\section*{Premises and conventions}

I show that the effective Hamiltonian of Fock-space coupled cluster (FSCC) for one valence particle or one valence hole has roots of equation-of-motion coupled cluster (EOM-CC) as its eigenvalues, and I determine what the choice of active orbitals decides. Electron attachment (EA) and ionization (IP) are treated together, from four premises.

\paragraph{P1. Basis and reference.}
The spin orbitals form a finite orthonormal set. The Hamiltonian $H$ has one- and two-body terms and conserves the electron number. The reference $|\Phi\rangle$ is a closed-shell determinant of $N$ electrons, with occupied orbitals $i,j$ and unoccupied orbitals $a,b$. I call $c_a^\dagger$ and $c_i$ quasi-creators, and $c_a$ and $c_i^\dagger$ quasi-annihilators; the latter give zero on $|\Phi\rangle$. Any two quasi-creators anticommute. Braces $\{\dots\}$ around operators denote normal order: quasi-annihilators are moved to the right, with the sign of the permutation and without contractions. The quasi-particle number of a determinant is its number of particles plus its number of holes.

\paragraph{P2. Reference state.}
The cluster operator $T=T_1+T_2$ consists of single and double excitations and solves the coupled-cluster singles and doubles (CCSD) equations. With $\bar H=e^{-T}He^{T}$,
\begin{equation}\label{eq:cc}
\langle\Phi|\bar H|\Phi\rangle=E_0,\qquad
\langle\Phi_i^a|\bar H|\Phi\rangle=0,\qquad
\langle\Phi_{ij}^{ab}|\bar H|\Phi\rangle=0 .
\end{equation}
Each term of $T$ is a product of an even number of quasi-creators, so $T$ commutes with every string of quasi-creators.

\paragraph{P3. Sectors and truncation.}
I label a sector by (particles, holes), so that $(1,0)$ has $N+1$ electrons and $(0,1)$ has $N-1$. In each I keep the determinants $C_\lambda|\Phi\rangle$ made by the strings
\begin{equation}\label{eq:strings}
\begin{aligned}
(1,0):&\quad C_\lambda=c_a^\dagger\quad\text{or}\quad c_a^\dagger c_b^\dagger c_i\quad(a<b),\\
(0,1):&\quad C_\lambda=c_i\quad\text{or}\quad c_a^\dagger c_jc_i\quad(i<j).
\end{aligned}
\end{equation}
These are the 1p and 2p1h determinants in the first case and the 1h and 2h1p determinants in the second. They span a space $\mathcal V$ of dimension $D$ with orthogonal projector $\Pi$. In both cases $\mathcal V$ contains all determinants of the sector with at most three quasi-particles. I write $b_x^\dagger$ for the one-operator strings, $c_a^\dagger$ in $(1,0)$ and $c_i$ in $(0,1)$, and $b_x$ for their adjoints.

\paragraph{P4. Common input.}
Both methods use the same orbitals, the same $T$ and the same $\mathcal V$. Energies are written $E=E_0+\omega$. In $(0,1)$, $\omega$ is an ionization energy of the reference system; in $(1,0)$, $-\omega$ is the binding energy of the added electron.

\section*{Step 1. The matrix common to both methods}

By Wick's theorem $\bar H$ is a finite sum of normal-ordered strings. Each has an even number of operators, because $\bar H$ conserves the electron number. I sort them as
\begin{equation}\label{eq:split}
\bar H=E_0+W+K ,
\end{equation}
where $W$ collects the strings made of quasi-creators alone and $K$ those with at least one quasi-annihilator. Then $K|\Phi\rangle=0$ and $\bar H|\Phi\rangle=E_0|\Phi\rangle+W|\Phi\rangle$. The coefficient of a string in $W$ is therefore the projection of $\bar H|\Phi\rangle$ on the corresponding excited determinant. By \eqref{eq:cc} the single and double excitations are absent, so each term of $W$ adds at least six quasi-particles and leads out of $\mathcal V$. Hence $\Pi W\Pi=0$, and I define the $D\times D$ matrix
\begin{equation}\label{eq:M}
M=\Pi(\bar H-E_0)\Pi=\Pi K\Pi .
\end{equation}
Since $e^T$ need not be unitary, $M$ need not be Hermitian. I assume nothing about its diagonalizability before Step 7.

\section*{Step 2. The EOM-CC equations}

The EOM-CC state is
\begin{equation}\label{eq:eomstate}
|\Psi\rangle=Re^T|\Phi\rangle=e^TR|\Phi\rangle,\qquad R=\sum_\lambda r_\lambda C_\lambda ,
\end{equation}
where the two orders agree by P2. I insert it in $H|\Psi\rangle=(E_0+\omega)|\Psi\rangle$, multiply by $e^{-T}$ and project on $\mathcal V$. As $R|\Phi\rangle$ lies in $\mathcal V$, the result is
\begin{equation}\label{eq:eom}
Mr=\omega r .
\end{equation}
The commutator form $\Pi[\bar H,R]|\Phi\rangle=\omega R|\Phi\rangle$ is the same equation. Indeed $E_0$ and $W$ commute with $R$, and $K|\Phi\rangle=0$, so $[\bar H,R]|\Phi\rangle=KR|\Phi\rangle$, whose projection is $Mr$ by \eqref{eq:M}. The EA- or IP-EOM-CCSD roots are thus the $D$ eigenvalues of $M$. No active orbitals have been chosen so far.

\section*{Step 3. The Fock-space wave operator is linear in $S$}

I now choose a set $\mathcal A$ of $d$ active orbitals $u,v$, unoccupied in $(1,0)$ and occupied in $(0,1)$. The model space is spanned by the $d$ determinants $b_u^\dagger|\Phi\rangle$ and has the projector $P$. The rest of $\mathcal V$ has the projector $Q=\Pi-P$, and I label its determinants by $q$. They are the one-quasi-particle determinants of the inactive orbitals and all the three-quasi-particle determinants.

The FSCC wave operator is defined by the normal-ordered exponential
\begin{equation}\label{eq:ansatz}
\Omega=e^T\{e^S\},\qquad S=\sum_q\sum_{u\in\mathcal A}X_{qu}\,C_q\,b_u .
\end{equation}
In sector $(1,0)$, for example, this reads
\begin{equation}
S=\sum_{a\notin\mathcal A}\sum_{u}s_u^a\,c_a^\dagger c_u
+\sum_{a<b}\sum_{i,u}s_{ui}^{ab}\,c_a^\dagger c_b^\dagger c_ic_u ,
\end{equation}
where $a$ and $b$ in the second sum run over all unoccupied orbitals, the active ones included.

Each term of $S$ has one quasi-annihilator. Each term of $\{S^n\}$ therefore ends in $n$ quasi-annihilators. A model determinant holds a single quasi-particle, and
\begin{equation}\label{eq:two}
b_{u'}b_u\,b_v^\dagger|\Phi\rangle=\delta_{uv}\,b_{u'}|\Phi\rangle=0 .
\end{equation}
The same holds for any two quasi-annihilators. So $\{S^n\}P=0$ for $n\ge2$, and
\begin{equation}\label{eq:linear}
\Omega P=e^T(1+S)P .
\end{equation}
Cluster operators of sectors with two or more valence quasi-particles carry at least two quasi-annihilators. They vanish on $P$ for the same reason, so adding them to $S$ leaves \eqref{eq:linear} unchanged.

The remaining linear term acts as
\begin{equation}\label{eq:SP}
S\,b_v^\dagger|\Phi\rangle=\sum_qX_{qv}\,C_q|\Phi\rangle .
\end{equation}
Thus $SP=QSP$ is represented by the $(D-d)\times d$ matrix $X$ of amplitudes. Because $T$ raises the quasi-particle number and $PSP=0$, intermediate normalization $P\Omega P=P$ follows.

\section*{Step 4. The Bloch equation as a matrix equation}

The amplitudes and the effective Hamiltonian $H_{\rm eff}=PH_{\rm eff}P$, which I measure from $E_0$, are defined by the Bloch equation projected on $\mathcal V$:
\begin{equation}\label{eq:bloch}
\Pi\left[H\Omega P-\Omega P\,(E_0+H_{\rm eff})\right]=0 .
\end{equation}
These are $Dd$ equations for $(D-d)d$ amplitudes and $d^2$ elements of $H_{\rm eff}$. With \eqref{eq:linear} the bracket equals $e^T\Delta$, where
\begin{equation}
\Delta=(\bar H-E_0)(1+S)P-(1+S)P\,H_{\rm eff}.
\end{equation}

I have to show that $e^T$ can be removed although a projector stands to its left. A determinant of the sector outside $\mathcal V$ has at least five quasi-particles, and $e^T$ does not lower that number. Hence $\Pi e^T(1-\Pi)=0$ in the sector, and
\begin{equation}
\Pi e^T\Delta=(\Pi e^T\Pi)\,\Pi\Delta,\qquad \Pi e^T\Pi=\Pi+\Pi T_1\Pi .
\end{equation}
The second equality holds because $T_2$ and $T_1^2$ add four quasi-particles. For the same reason $(\Pi T_1\Pi)^2=0$, so $\Pi e^T\Pi$ has the inverse $\Pi-\Pi T_1\Pi$ on $\mathcal V$. Equation \eqref{eq:bloch} is therefore equivalent to $\Pi\Delta=0$.

By \eqref{eq:SP} the range of $(1+S)P$ lies in $\mathcal V$. I may then insert $\Pi$ to the right of $\bar H-E_0$, which produces the matrix \eqref{eq:M}. Listing the model determinants first, I obtain
\begin{equation}\label{eq:inv}
MU=UH_{\rm eff},\qquad
M=\begin{pmatrix}M_{PP}&M_{PQ}\\ M_{QP}&M_{QQ}\end{pmatrix},\qquad
U=\begin{pmatrix}1\\ X\end{pmatrix}.
\end{equation}
The unit block makes the $d$ columns of $U$ independent. Equation \eqref{eq:inv} says that they span a $d$-dimensional invariant subspace of the EOM-CC matrix, and that $H_{\rm eff}$ represents $M$ on it. The upper block row gives
\begin{equation}\label{eq:heff}
H_{\rm eff}=M_{PP}+M_{PQ}X .
\end{equation}
The lower row is $M_{QP}+M_{QQ}X=XH_{\rm eff}$. With \eqref{eq:heff} it becomes the Riccati equation
\begin{equation}\label{eq:ric}
F(X)\equiv M_{QP}+M_{QQ}X-XM_{PP}-XM_{PQ}X=0 .
\end{equation}
The wave operator is linear in $X$, but the amplitude equation is quadratic, because $H_{\rm eff}$ itself contains $X$.

\section*{Step 5. The connected equations are the same equations}

To reach the connected form of FSCC, I write the effective Hamiltonian as the operator $\hat H_{\rm eff}=\sum_{uv}(H_{\rm eff})_{uv}b_u^\dagger b_v$. By \eqref{eq:M}, $\Pi\Delta=0$ reads
\begin{equation}
\Pi\left[K+KS-\hat H_{\rm eff}-S\hat H_{\rm eff}\right]P=0 .
\end{equation}
Wick's theorem splits each product into its normal product and the terms with at least one contraction, which I mark by the subscript c:
\begin{equation}
KS=\{KS\}+(KS)_{\rm c},\qquad
S\hat H_{\rm eff}=\{S\hat H_{\rm eff}\}+(S\hat H_{\rm eff})_{\rm c}.
\end{equation}
Each factor brings at least one quasi-annihilator, so both normal products vanish on $P$ by \eqref{eq:two}. What is left is
\begin{equation}
\Pi\left[K+(KS)_{\rm c}-\hat H_{\rm eff}-(S\hat H_{\rm eff})_{\rm c}\right]P=0 .
\end{equation}
The dropped terms are zero, so the connected equations have the same solutions as \eqref{eq:heff} and \eqref{eq:ric}.

\section*{Step 6. Every FSCC eigenvalue is an EOM-CC root}

For any $X$ I define
\begin{equation}
G=\begin{pmatrix}1&0\\ X&1\end{pmatrix},\qquad
G^{-1}=\begin{pmatrix}1&0\\ -X&1\end{pmatrix}.
\end{equation}
Multiplying out the blocks gives
\begin{equation}
G^{-1}MG=\begin{pmatrix}M_{PP}+M_{PQ}X&M_{PQ}\\ F(X)&M_{QQ}-XM_{PQ}\end{pmatrix}.
\end{equation}
When $X$ solves \eqref{eq:ric}, this matrix is block triangular. A similarity transformation preserves the characteristic polynomial, so for every $z$
\begin{equation}\label{eq:factor}
\det(z-M)=\det(z-H_{\rm eff})\,\det(z-M_{QQ}+XM_{PQ}).
\end{equation}
The $d$ eigenvalues of $H_{\rm eff}$, counted with their algebraic multiplicity, are therefore among the $D$ roots of \eqref{eq:eom}.

The states agree as well. If $H_{\rm eff}\gamma=\omega\gamma$, then \eqref{eq:inv} gives $M(U\gamma)=\omega\,U\gamma$. The vector $r=U\gamma$ is nonzero, since its model-space part is $\gamma$. With this $r$ in \eqref{eq:eomstate},
\begin{equation}\label{eq:states}
\Omega\sum_u\gamma_u\,b_u^\dagger|\Phi\rangle
=e^T\sum_\lambda(U\gamma)_\lambda C_\lambda|\Phi\rangle
=e^TR|\Phi\rangle .
\end{equation}

\section*{Step 7. Which EOM-CC roots can be obtained}

For the converse I take $d$ independent eigenvectors of $M$ as the columns of a matrix $Y$, so that $MY=Y\Lambda$ with $\Lambda$ diagonal. Let $Y_P$ be the $d\times d$ block of $Y$ on the model space and $Y_Q$ the rest. If $\det Y_P\neq0$, multiplication from the right by $Y_P^{-1}$ gives
\begin{equation}
M\,(YY_P^{-1})=(YY_P^{-1})\,(Y_P\Lambda Y_P^{-1}).
\end{equation}
The upper block of $YY_P^{-1}$ is the unit matrix. This is \eqref{eq:inv} with
\begin{equation}\label{eq:conv}
X=Y_QY_P^{-1},\qquad H_{\rm eff}=Y_P\Lambda Y_P^{-1}.
\end{equation}
Rescaling or reordering the columns of $Y$ changes neither matrix.

Now I assume that $M$ is diagonalizable. Its full eigenvector matrix is invertible, so the $d$ rows that belong to the model space have rank $d$. Any nonzero column of this $d\times D$ block can be completed by other columns to a set of $d$ independent ones. Every eigenvector with $Pr\neq0$ therefore belongs to some $Y$ with $\det Y_P\neq0$. Conversely, Step 6 showed that an eigenvector obtained from $H_{\rm eff}$ has $Pr=\gamma\neq0$. A nondegenerate root thus occurs in some FSCC solution if and only if its eigenvector has a component in the model space.

If all roots are distinct, each $d$-dimensional invariant subspace is spanned by $d$ eigenvectors, and it has at most one basis of the form $U$. The solutions of \eqref{eq:ric} then correspond one to one to the sets of $d$ roots with $\det Y_P\neq0$. Their number lies between $1$ and $\binom{D}{d}$.

\section*{Step 8. The role of the active space}

The matrix $M$ is fixed by $H$, $T$ and $\mathcal V$. A change of $\mathcal A$ moves one-quasi-particle determinants between $P$ and $Q$ and leaves $P+Q=\Pi$ unchanged. It alters the partition in \eqref{eq:inv}, but not the left side of \eqref{eq:factor}. This gives the result:

\begin{quote}
Under P1--P4, and with $S$ spanning all of $Q=\Pi-P$, every solution of the FSCC equations in sector $(1,0)$ or $(0,1)$ yields $d$ roots of EA- or IP-EOM-CCSD and their right-hand states. The active space and the choice of solution decide which roots appear. The value of a root is the same for every active space and solution in which it appears.
\end{quote}

The amplitudes do depend on $\mathcal A$, and \eqref{eq:conv} relates them. Let $\mathcal A'$ consist of two orbitals $u,v$, with effective Hamiltonian $H'$, and let $\mathcal A$ consist of $u$ alone. For an eigenvector $\gamma$ of $H'$ with $\gamma_u\neq0$ and eigenvalue $\omega\neq H'_{vv}$, the second row of the eigenvalue equation is $H'_{vu}\gamma_u+H'_{vv}\gamma_v=\omega\gamma_v$. Applying \eqref{eq:conv} to the single vector $U'\gamma$ gives the amplitude of the smaller active space,
\begin{equation}\label{eq:nested}
X_{vu}=\frac{\gamma_v}{\gamma_u}=\frac{H'_{vu}}{\omega-H'_{vv}} .
\end{equation}
The mixing that the diagonalization of $H'$ supplies in the larger space is carried by a single-excitation amplitude in the smaller one.

If these single amplitudes are omitted together with their equations, \eqref{eq:inv} holds with the rows and columns of the inactive one-quasi-particle determinants deleted. The eigenvalues are then those of a submatrix of $M$ that depends on $\mathcal A$. This is why the result requires $S$ to span all of $Q$.

All the steps hold within one block of a conserved quantum number, such as the spin projection $M_S$, when $T$ and $S$ conserve it.

\section*{Numerical illustration: levels of Li from Li$^+$}

For an alkali atom I take as $|\Phi\rangle$ the determinant of the cation, $1s^2$ for Li$^+$ or $1s^2\,2s^2\,2p^6\,3s^2\,3p^6$ for K$^+$. The roots in sector $(1,0)$ are then levels of the neutral atom measured from the cation. I carry this out for a model of lithium: a nonrelativistic atom with a fixed point nucleus of charge $Z=3$, in atomic units, with energies in hartree ($E_h$).

\paragraph{Basis.}
I use four $s$ functions $f_k(r)Y_{00}/r$, with $f_k=r^{n_k}e^{-\zeta_kr}$ and $k=0,\dots,3$. The assumed pairs $(n_k,\zeta_k)$ are $(1,2.7)$, $(2,0.65)$, $(3,0.35)$ and $(2,2.7)$. Gram--Schmidt orthonormalization in this order gives the orbitals that I call $1s$, $2s$, $3s$ and $s'$. All numbers below belong to this model.

With $p=n_k+n_l$, $\kappa=\zeta_k+\zeta_l$ and $I_m=m!/\kappa^{m+1}$, the overlap of $f_k$ and $f_l$ is $I_p$. The one-electron integral of $\tfrac12f_k'f_l'-Zf_kf_l/r$ is
\begin{equation}
h_{kl}=\tfrac12\left[n_kn_lI_{p-2}-(n_k\zeta_l+n_l\zeta_k)I_{p-1}+\zeta_k\zeta_lI_p\right]-ZI_{p-1}.
\end{equation}
Between spherical densities, $1/r_{12}$ averages to $1/\max(r_1,r_2)$. The repulsion of two pair densities with parameters $p,\kappa$ and $p',\kappa'$ is thus $J(p,\kappa;p',\kappa')+J(p',\kappa';p,\kappa)$, where the region $r_1>r_2$ contributes
\begin{equation}
J(p,\kappa;p',\kappa')=\sum_{m=0}^{p-1}\frac{(p-1)!\,(p'+m)!}{m!\,\kappa^{p-m}(\kappa+\kappa')^{p'+m+1}} .
\end{equation}

\paragraph{The cation.}
There are 16 determinants with one spin-up electron in orbital $k$ and one spin-down electron in orbital $l$. The lowest eigenvector of $H$ among them has symmetric coefficients $g_{kl}$, which I normalize to $g_{00}=1$. With two electrons every excited determinant is a single or a double. The amplitudes
\begin{equation}
t_a=g_{a0},\qquad t_{ab}=g_{ab}-t_at_b
\end{equation}
therefore make $e^T|\Phi\rangle$ equal to this eigenvector, and they solve \eqref{eq:cc}. The energy is $E_0=-7.236688\,E_h$. Each factor of $T$ removes at least one of the two $1s$ electrons, so $T^3=0$ and $e^{\pm T}=1\pm T+\tfrac12T^2$.

\paragraph{The atom.}
The block $M_S=\tfrac12$ has 24 determinants: 3 of type 1p, 12 of type 2p1h and 9 of type 3p2h. I form $\bar H$ in this block and keep the first two types, which gives $M$ with $D=15$.

I find two EOM-CC roots without any partition of $M$. With $B=(M-\sigma)^{-1}$, the quantity $\sigma+\operatorname{tr}B^n/\operatorname{tr}B^{n+1}$ tends to the root nearest $\sigma$, since that root dominates both traces. I take $n=32$ with $\sigma=-1/4$ and $\sigma=-1/20$, and name the roots $2s$ and $3s$ after their dominant components.

Separately, I solve the FSCC equation \eqref{eq:ric} for three active spaces by the iteration
\begin{equation}
X\leftarrow X-(M_{QQ}-\bar\omega)^{-1}F(X),\qquad \bar\omega=\frac1d\operatorname{tr}M_{PP},
\end{equation}
from $X=0$ until the Frobenius norm of $F$ is below $10^{-8}$. With $2s$ and $3s$ both active, \eqref{eq:heff} gives
\begin{equation}
H'=\begin{pmatrix}-0.19557524&0.00102920\\ 0.00101528&-0.07322478\end{pmatrix}E_h .
\end{equation}
The table collects the eigenvalues. Its last row comes from diagonalizing $H$ among all 24 determinants (full configuration interaction, CI) and subtracting $E_0$.

\begin{center}
\begin{tabular}{lcc}
\hline
Calculation & $\omega_{2s}/E_h$ & $\omega_{3s}/E_h$\\
\hline
EA-EOM-CCSD & $-0.19558378$ & $-0.07321624$\\
FSCC, $2s$ active & $-0.19558378$ & --\\
FSCC, $3s$ active & -- & $-0.07321624$\\
FSCC, $2s$ and $3s$ active & $-0.19558378$ & $-0.07321624$\\
\hline
FSCC, $2s$ active, no single amplitudes in $S$ & $-0.19450416$ & --\\
Full CI & $-0.19558062$ & $-0.07321593$\\
\hline
\end{tabular}
\end{center}

In each column the entries of the first four rows agree to a relative $10^{-9}$, as \eqref{eq:factor} requires. With $2s$ alone active, the iteration gives $X_{3s,2s}=-0.008298$, and \eqref{eq:nested} gives $-0.008298$ from the elements of $H'$. Omitting the single amplitudes replaces $M$ by a submatrix and shifts $\omega_{2s}$ by $1079.6\,\mu E_h$. The common value of $\omega_{2s}$ differs from full CI by $-3.16\,\mu E_h$, because both methods leave the 3p2h determinants out of $\mathcal V$.

The plot below shows the distance of the FSCC value of $\omega_{2s}$ from the EOM-CC root over the first five steps of the iteration from $X=0$, with a geometric decay drawn through the first and last points for $2s$ active as a guide. When $S$ spans all of $Q$, the distance falls for both active spaces below the $3.16\,\mu E_h$ that separate this root from full CI (horizontal line). Without the single amplitudes it levels off at $1079.6\,\mu E_h$, because the iteration then converges to an eigenvalue of a submatrix of $M$.

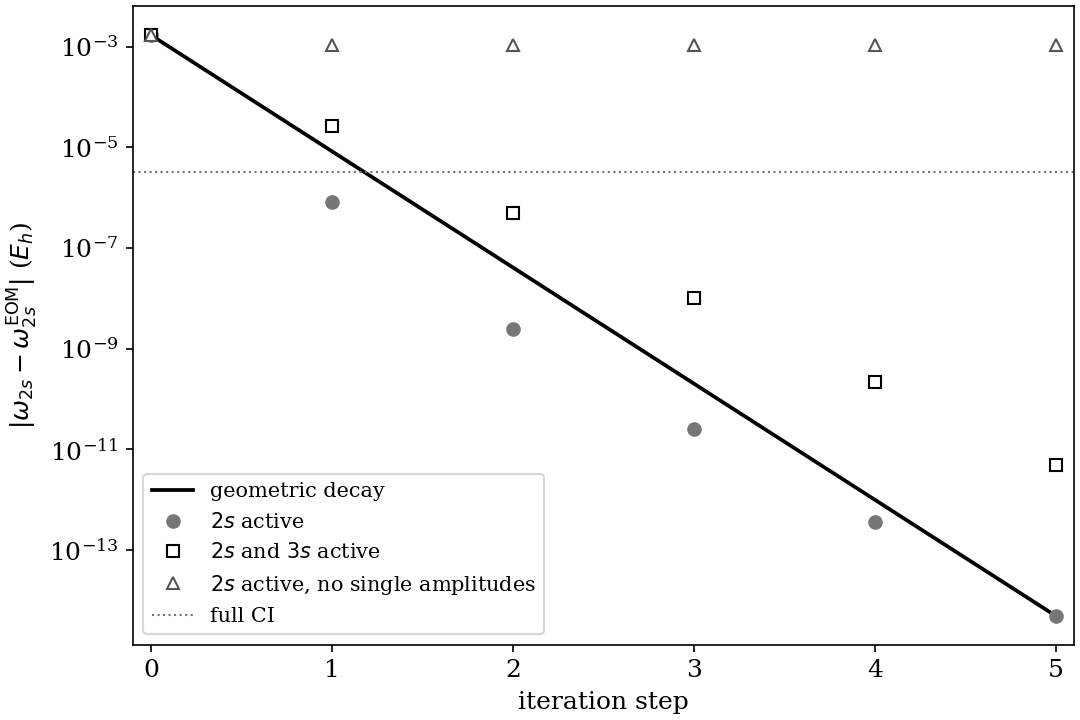

In this model both methods bind the $2s$ electron to Li$^+$ by $5.322$~eV and place the $3s$ level $3.330$~eV above the $2s$ level.